# Frozen and unfrozen states in the KDP model

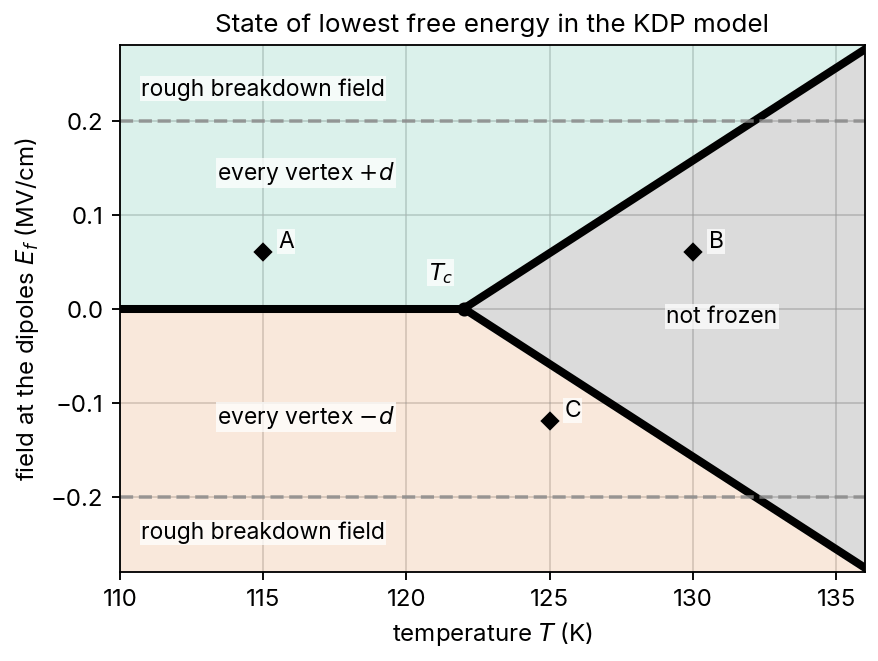

The KDP model is a simplified square-lattice picture of the ferroelectric crystal potassium dihydrogen phosphate. Each edge carries an arrow, and every vertex must have two arrows pointing in and two out. Two kinds of vertex have a dipole $+d$ or $-d$ along the axis of the field $E_f$. The other four, called mixed, have no dipole along this axis and cost an extra energy $\epsilon$. Three states compete for the lowest free energy.

**Every vertex $+d$** wins in the green region. It has perfect order and gains energy from a positive field.

**Every vertex $-d$** is its mirror image, favoured by a negative field. Below the zero-field transition temperature $T_c$, the smallest field decides between the two. Point C shows that a frozen state can also win above $T_c$, if the field is strong enough.

**The unfrozen state** wins in the grey wedge. Here lines of reversed arrows cross the lattice. The two-in, two-out rule forbids them to end inside it, so disorder cannot begin with a single reversed arrow. An isolated line in the $+d$ state costs $\epsilon + dE_f$ at each vertex, but gains entropy because it can choose its route.

The wedge's edge reveals how many choices there are. The upper edge meets the dashed line at 0.2 MV/cm about 10 K above $T_c$, a slope of 0.02 MV/cm per kelvin. With the model's $d = 0.303\ e\,\text{Å}$, this is $6.06\times10^{-5}$ eV/K, or $0.70\,k$, where $k$ is Boltzmann's constant. Since $e^{0.70}\approx 2$, a line has two ways onward at each vertex.

Heating from A to B at constant field therefore melts the order where the path crosses the sloping edge, not at $T_c$: the entropy must also pay for the dipoles lost.

The model's $T_c$ was fitted to lie near the crystal's transition temperature. The fields describe the model and do not predict those needed for a real sample.